Polarity-switch threshold of a partly deprotected copolymer

1. Model and result

During the post-exposure bake, acid turns protected repeat units B of a resist polymer into deprotected units A. The developer S then meets a random copolymer of A and B. We define the polarity-switch threshold as the composition at which this copolymer ceases to mix with S in all proportions. In the model on this page, B stands for tert-butyl acrylate, A for acrylic acid and S for 2-heptanone. The solvent is neutral, meaning that it neither ionises the units nor reacts with them.

Let v₀ be the volume of one solvent molecule. A segment is a piece of chain of volume v₀, and each chain has N segments. With φ the polymer volume fraction of the mixture and x the deprotected share of the polymer volume,

  φ_A = xφ,   φ_B = (1 − x)φ,   φ_S = 1 − φ.   (1)

Energies are in units of k_BT at the development temperature. Three dimensionless pair parameters fix the interaction energy per volume v₀:

  u = χ_AS φ_A φ_S + χ_BS φ_B φ_S + χ_AB φ_A φ_B.   (2)

A positive parameter means that the unlike contact costs energy. We take χ_BS < 1/2 < χ_AS.

Sections 2 and 3 each show that mixing with the solvent is governed by the effective parameter

  χ(x) = x χ_AS + (1 − x) χ_BS − x(1 − x) χ_AB,   (3)

and that for N → ∞ the threshold x* satisfies χ(x*) = 1/2. Section 3 shows this for stability against weak concentration waves (the spinodal), and under the further premise (16) on the parameters. To solve χ(x*) = 1/2, define

  b = χ_AS − χ_BS − χ_AB,   c = 1/2 − χ_BS,   D = b² + 4χ_AB c.

Then χ(x) − 1/2 = χ_AB x² + bx − c. This polynomial is negative at x = 0 and positive at x = 1, so it has a single root between them and crosses zero there with positive slope. The slope χ′ = dχ/dx = b + 2χ_AB x obeys

  χ′² = D + 4χ_AB (χ − 1/2),   (4)

so χ′(x*) = √D. It follows that x*(b + √D) = 2(bx* + χ_AB x*²) = 2c, or

  x* = 2c/(b + √D).   (5)

2. Route 1: lattice counting and convexity of the free energy

Step 1: entropy. Take a lattice of M sites of volume v₀ and coordination number z, filled by n chains and n_S = M − nN solvent molecules. Give every chain the same composition x, and place the chains one segment at a time. The first segment of a chain can go on any vacant site. The second has z neighbouring sites to choose from and each later one has z − 1. We take the chance that such a site is vacant to be the vacant fraction of the whole lattice. The vacancy counts met along the way run from M down to n_S + 1, so after division by n! for interchanges of chains the number of arrangements is

  Ω = [M!/(n_S! n!)] · [z(z − 1)^(N−2)/M^(N−1)]^n.

Stirling's formula for large M, n and n_S gives

  ln Ω = −n ln(n/M) − n_S ln(n_S/M) + Cn,

where C is a constant set by N and z. The unmixed polymer is the same count with M = nN, which gives ln Ω = n ln N + Cn, and the pure solvent has Ω = 1. The difference is the entropy of mixing in units of k_B, namely −n ln φ − n_S ln(1 − φ).

Step 2: energy. Let w_ij be the energy of a neighbouring pair of types i and j. With random occupation of neighbouring sites, the energy per site is (z/2) Σ w_ij φ_i φ_j, summed over both indices. Define

  χ_ij = z[w_ij − (w_ii + w_jj)/2].

Because the three fractions add to one, the energy per site becomes (z/2) Σ w_ii φ_i plus the expression (2). The first part is the same before and after mixing and drops out. Inserting (1) into (2) gives

  u = φ(1 − φ)[x χ_AS + (1 − x) χ_BS] + φ² x(1 − x) χ_AB.

The dry copolymer already contains A–B contacts, with energy x(1 − x)χ_AB per site, and it supplies a fraction φ of the sites. Subtracting φ x(1 − x)χ_AB turns the last term into −φ(1 − φ) x(1 − x)χ_AB. The energy of mixing per site is therefore χ(x) φ(1 − φ), with χ(x) given by (3). The minus sign in (3) arises because dilution removes A–B contacts.

Step 3: stability. The free energy of mixing per site is

  f = (φ/N) ln φ + (1 − φ) ln(1 − φ) + χ φ(1 − φ).   (6)

If f is convex on 0 < φ < 1, no division into two phases of different φ lowers the free energy. If f is concave over some interval, a mixture in that interval lowers its free energy by dividing. The curvature is

  d²f/dφ² = 1/(Nφ) + 1/(1 − φ) − 2χ
          = (1 + 1/√N)² − 2χ + [(1 − φ)/√N − φ]²/[φ(1 − φ)].   (7)

The last term is non-negative and vanishes at φ = 1/(1 + √N). Polymer and solvent therefore mix in all proportions as long as χ does not exceed

  χ_c = (1 + 1/√N)²/2.   (8)

For N → ∞ this tends to 1/2, which gives χ(x*) = 1/2 and hence (5). For large finite N, χ_c − 1/2 ≈ 1/√N, and division by the slope √D puts the threshold x_c at

  x_c − x* ≈ 1/√(ND)   (9)

to leading order in 1/√N.

Step 4: a film in the developer. The chemical potential of the solvent, measured from the pure liquid, is

  μ_S = f − φ df/dφ = ln(1 − φ) + (1 − 1/N)φ + χφ².

A film in contact with pure solvent takes up solvent while μ_S is negative. For N → ∞, setting μ_S = 0 and expanding the logarithm gives

  χ − 1/2 = φ/3 + φ²/4 + φ³/5 + …   (10)

The right side rises from zero to infinity on 0 < φ < 1. For x < x* there is no solution, so uptake continues and the film dissolves. For x > x* there is one solution φ_g, at which the film stops swelling. The more strongly deprotected regions are the ones that remain, so the model develops in negative tone.

3. Route 2: linear response to a concentration wave

This route uses no lattice and no entropy of mixing. It finds the composition at which the uniform solution loses its stability against a weak concentration wave of wavevector q.

Step 1: variables. Number the segments of a chain by α = 1, …, N, and set θ_α = 1 for A and θ_α = 0 for B. Each label is fixed, equals 1 with probability x, and is independent of the other labels and of the chain's shape. Writing s = x(1 − x), the average of θ_α − x is zero, and the average of (θ_α − x)(θ_β − x) is s for α = β and zero otherwise.

Describe the wave by a polymer amplitude ρ and a composition amplitude m:

  δφ_A = xρ + m,   δφ_B = (1 − x)ρ − m.   (11)

Then ρ = δφ_A + δφ_B counts each segment with weight 1, and m = (1 − x)δφ_A − x δφ_B counts it with weight θ_α − x. Incompressibility requires δφ_S = −ρ.

Step 2: response without interactions. By the classical fluctuation–response theorem, a weak potential wave changes a density by minus the potential times the equilibrium structure factor. In a reference system of non-interacting molecules, the structure factor at nonzero q is a sum over pairs of segments in the same molecule. There are φ/N chains per volume v₀, so with segment positions r_α the structure factor of ρ is φg, where

  g(q) = (1/N) Σ ⟨exp[iq·(r_α − r_β)]⟩

and the sum runs over both α and β. The sum is the mean of a squared modulus and has N² terms of modulus at most 1. Hence 0 ≤ g ≤ N, and g → N as q → 0.

For m, each term carries the factor (θ_α − x)(θ_β − x). Averaging over labels leaves the N terms with α = β, so the structure factor is φs. The cross term between ρ and m carries a single factor θ_α − x and averages to zero. The solvent molecules are single particles, with structure factor 1 − φ.

Let U_A, U_B and U_S be the potential amplitudes acting on the three species. By (11), the potential that couples to ρ is U_ρ = xU_A + (1 − x)U_B, and the one that couples to m is U_m = U_A − U_B. The responses are

  ρ = −φg U_ρ,   m = −φs U_m,   δφ_S = −(1 − φ)U_S.   (12)

Step 3: self-consistency. In the random phase approximation, the molecules respond as in (12) to the mean potentials that the wave itself creates. Differentiating (2) with respect to each fraction gives

  U_A = χ_AB δφ_B + χ_AS δφ_S + P,
  U_B = χ_AB δφ_A + χ_BS δφ_S + P,
  U_S = χ_AS δφ_A + χ_BS δφ_B + P,

where the pressure amplitude P enforces incompressibility. Substituting (11) and δφ_S = −ρ, we obtain two combinations that are free of P:

  U_ρ − U_S = −2[x χ_AS + (1 − x)χ_BS − s χ_AB]ρ − [χ_AS − χ_BS − (1 − 2x)χ_AB]m,
  U_m = −[χ_AS − χ_BS − (1 − 2x)χ_AB]ρ − 2χ_AB m.

The first bracket is the function χ(x) of (3), and the other bracket is its slope χ′. From (12), U_ρ − U_S = −ρ[1/(φg) + 1/(1 − φ)] and U_m = −m/(φs). Equating the two forms of each gives

  [1/(φg) + 1/(1 − φ) − 2χ] ρ − χ′ m = 0,
  −χ′ ρ + [1/(φs) − 2χ_AB] m = 0.   (13)

Step 4: stability. An external potential would appear as a source on the right of (13), so the coefficient matrix is the inverse response matrix. The uniform state is stable against weak waves when this matrix is positive definite. Its first diagonal element is smallest at g = N, so long waves become unstable first and we set g = N.

Define K = sχ′² and L = 2χ_AB s. The second diagonal element is (1 − Lφ)/(φs), which is positive for Lφ < 1. The matrix is then positive definite if its determinant divided by that element,

  G = 1/(Nφ) + 1/(1 − φ) − 2χ − Kφ/(1 − Lφ),   (14)

is positive. Using 1/(1 − φ) = 1 + φ/(1 − φ), we can write

  G = 1/(Nφ) + (1 − 2χ) + φW,
  W = [(1 − K)(1 − φ) + (1 − L)φ]/[(1 − φ)(1 − Lφ)].   (15)

Now impose the premise

  K < 1 and L < 1 for 0 < x ≤ x*,   (16)

which makes W positive at every φ. For x ≤ x* we have χ ≤ 1/2, so no term of (15) is negative and the solution is stable at every concentration and chain length. For x > x* we have χ > 1/2. Choosing φ = 1/√N then makes G tend to 1 − 2χ < 0 as N grows, so sufficiently long chains are unstable. The long-chain threshold is again χ(x*) = 1/2, with the solution (5).

For large finite N the minimum of G lies at small φ, where W ≈ 1 − K. The minimum value is then 1 − 2χ + 2√((1 − K)/N). At x* we have K = K* = x*(1 − x*)D, so to leading order in 1/√N the instability sets in at

  x_c − x* ≈ √((1 − K*)/(ND)).   (17)

4. What each route assumes

Both routes assume an incompressible equilibrium mixture of one neutral solvent and chains of equal length with frozen sequences. The interactions are local, have the pairwise form (2) and are evaluated from mean concentrations. The three parameters do not depend on x or φ and refer to the same volume v₀. The inequality χ_BS < 1/2 < χ_AS provides the single root, and (5) is the limit N → ∞.

Route 1 assumes in addition that sites are occupied at random, both in the chance of finding a vacancy and in the contact count. Every segment is credited with z contacts, including those to its bonded neighbours. Every chain has the same composition, so coexisting phases differ in φ and share one x. Within these premises, convexity tests stability against division into phases of any two concentrations.

Route 2 assumes in addition that the segment labels are independent, so that the composition varies from chain to chain with variance s/N. It takes the response of the molecules to be that of non-interacting ones in a mean potential, and it needs no particular model of chain shape. It tests stability against weak waves, so its threshold is a spinodal. Because it lets composition and concentration fluctuate together, it also needs (16).

A sufficient condition for (16) is 0 ≤ χ_AB < 2 together with D < 4. To see this, note that s ≤ 1/4 and that (4) then gives χ′² ≤ D for x ≤ x*, so K ≤ D/4 and L ≤ χ_AB/2. If instead K* > 1, W is negative at small φ, and long chains become unstable before x reaches x*.

The composition variance accounts for the difference between (9) and (17). If every chain has the same composition, the weights θ_α − x add to zero on each chain, so m vanishes as q → 0 and the first line of (13) reproduces the curvature (7). With the variance present, G contains the further term −Kφ/(1 − Lφ), which favours demixing. Under (16) the threshold concentration goes to zero as N → ∞, this term vanishes with it, and the two routes give the same x*.

5. Numbers for a model resist

Take the assumed parameters χ_AS = 1.5, χ_BS = 0.3 and χ_AB = 1.0. All results in this section belong to this model and are not data for the real copolymer in 2-heptanone. The parameters give b = 0.200, c = 0.200 and D = 0.840, so the sufficient condition for (16) is met. Equation (5) gives

  x* = 0.358,   with K* = 0.193.

Differentiating χ(x*) = 1/2 gives ∂x*/∂χ_AB = x*(1 − x*)/√D, here 0.251, so repulsion between A and B moves the switch to higher deprotection. With χ_AB = 0 the threshold would be c/(χ_AS − χ_BS) = 0.167, less than half of x*.

Beyond x*, each route gives a chain length above which the solution is unstable at some concentration. Route 1 gives N₁ = 1/(√(2χ) − 1)² from (8). In Route 2, N₂ is the reciprocal of the maximum over φ of φ(2χ − 1 − φW), by (15). The table lists both, with the polymer fraction φ_g of the swollen long-chain film from (10).

  x | χ | N₁ | N₂ | φ_g
  0.40 | 0.540 | 650 | 504 | 0.110
  0.45 | 0.593 | 127 | 94.4 | 0.229
  0.50 | 0.650 | 50.9 | 36.3 | 0.335

In each row N₂ is smaller than N₁, as the sign of the last term in (14) requires.

The chain length above which the solution is unstable at some concentration is plotted against x for both routes, on a logarithmic scale, with χ_AS = 1.5, χ_BS = 0.3 and χ_AB = 1.0 held fixed. N₂ lies below N₁ throughout, so at a given chain length Route 2 puts the switch at lower deprotection. Both lengths grow without bound as x falls towards the common long-chain threshold x* = 0.358, just beyond the left edge of the plot.

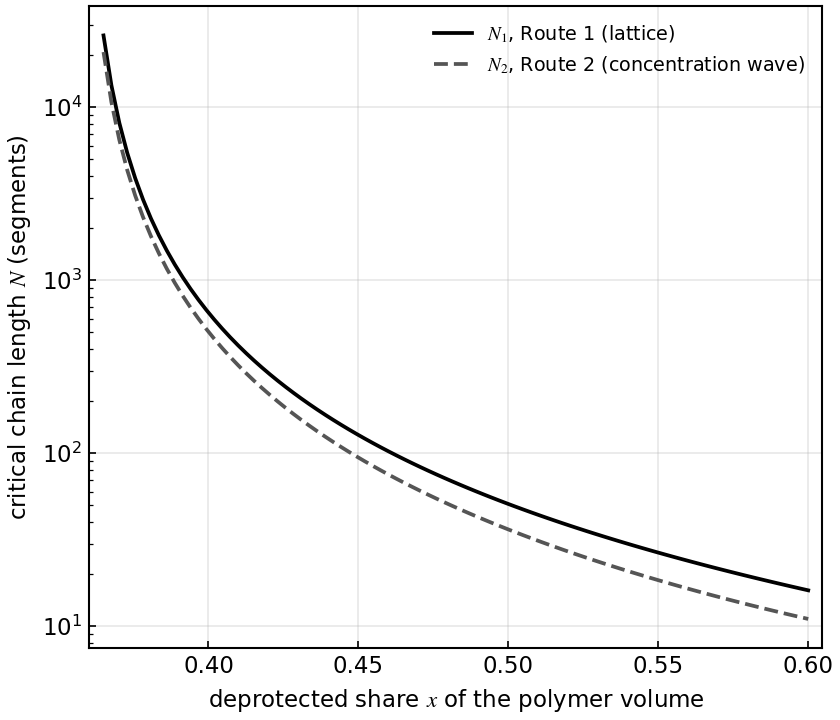

To connect x* with the bake, let p be the number fraction of repeat units that are deprotected, and let the cleaved groups leave the film. If r is the volume of an A unit divided by that of a B unit, then x = rp/(rp + 1 − p). An assumed r = 0.6 gives

  p* = x*/[x* + r(1 − x*)] = 0.482.

At a constant, uniform acid concentration we take first-order deprotection, dp/dt = κ(1 − p), with p = 0 at the start of the bake. For an assumed κ = 0.02 s⁻¹, the model resist reaches its long-chain threshold after a bake time t* = −ln(1 − p*)/κ = 32.9 s.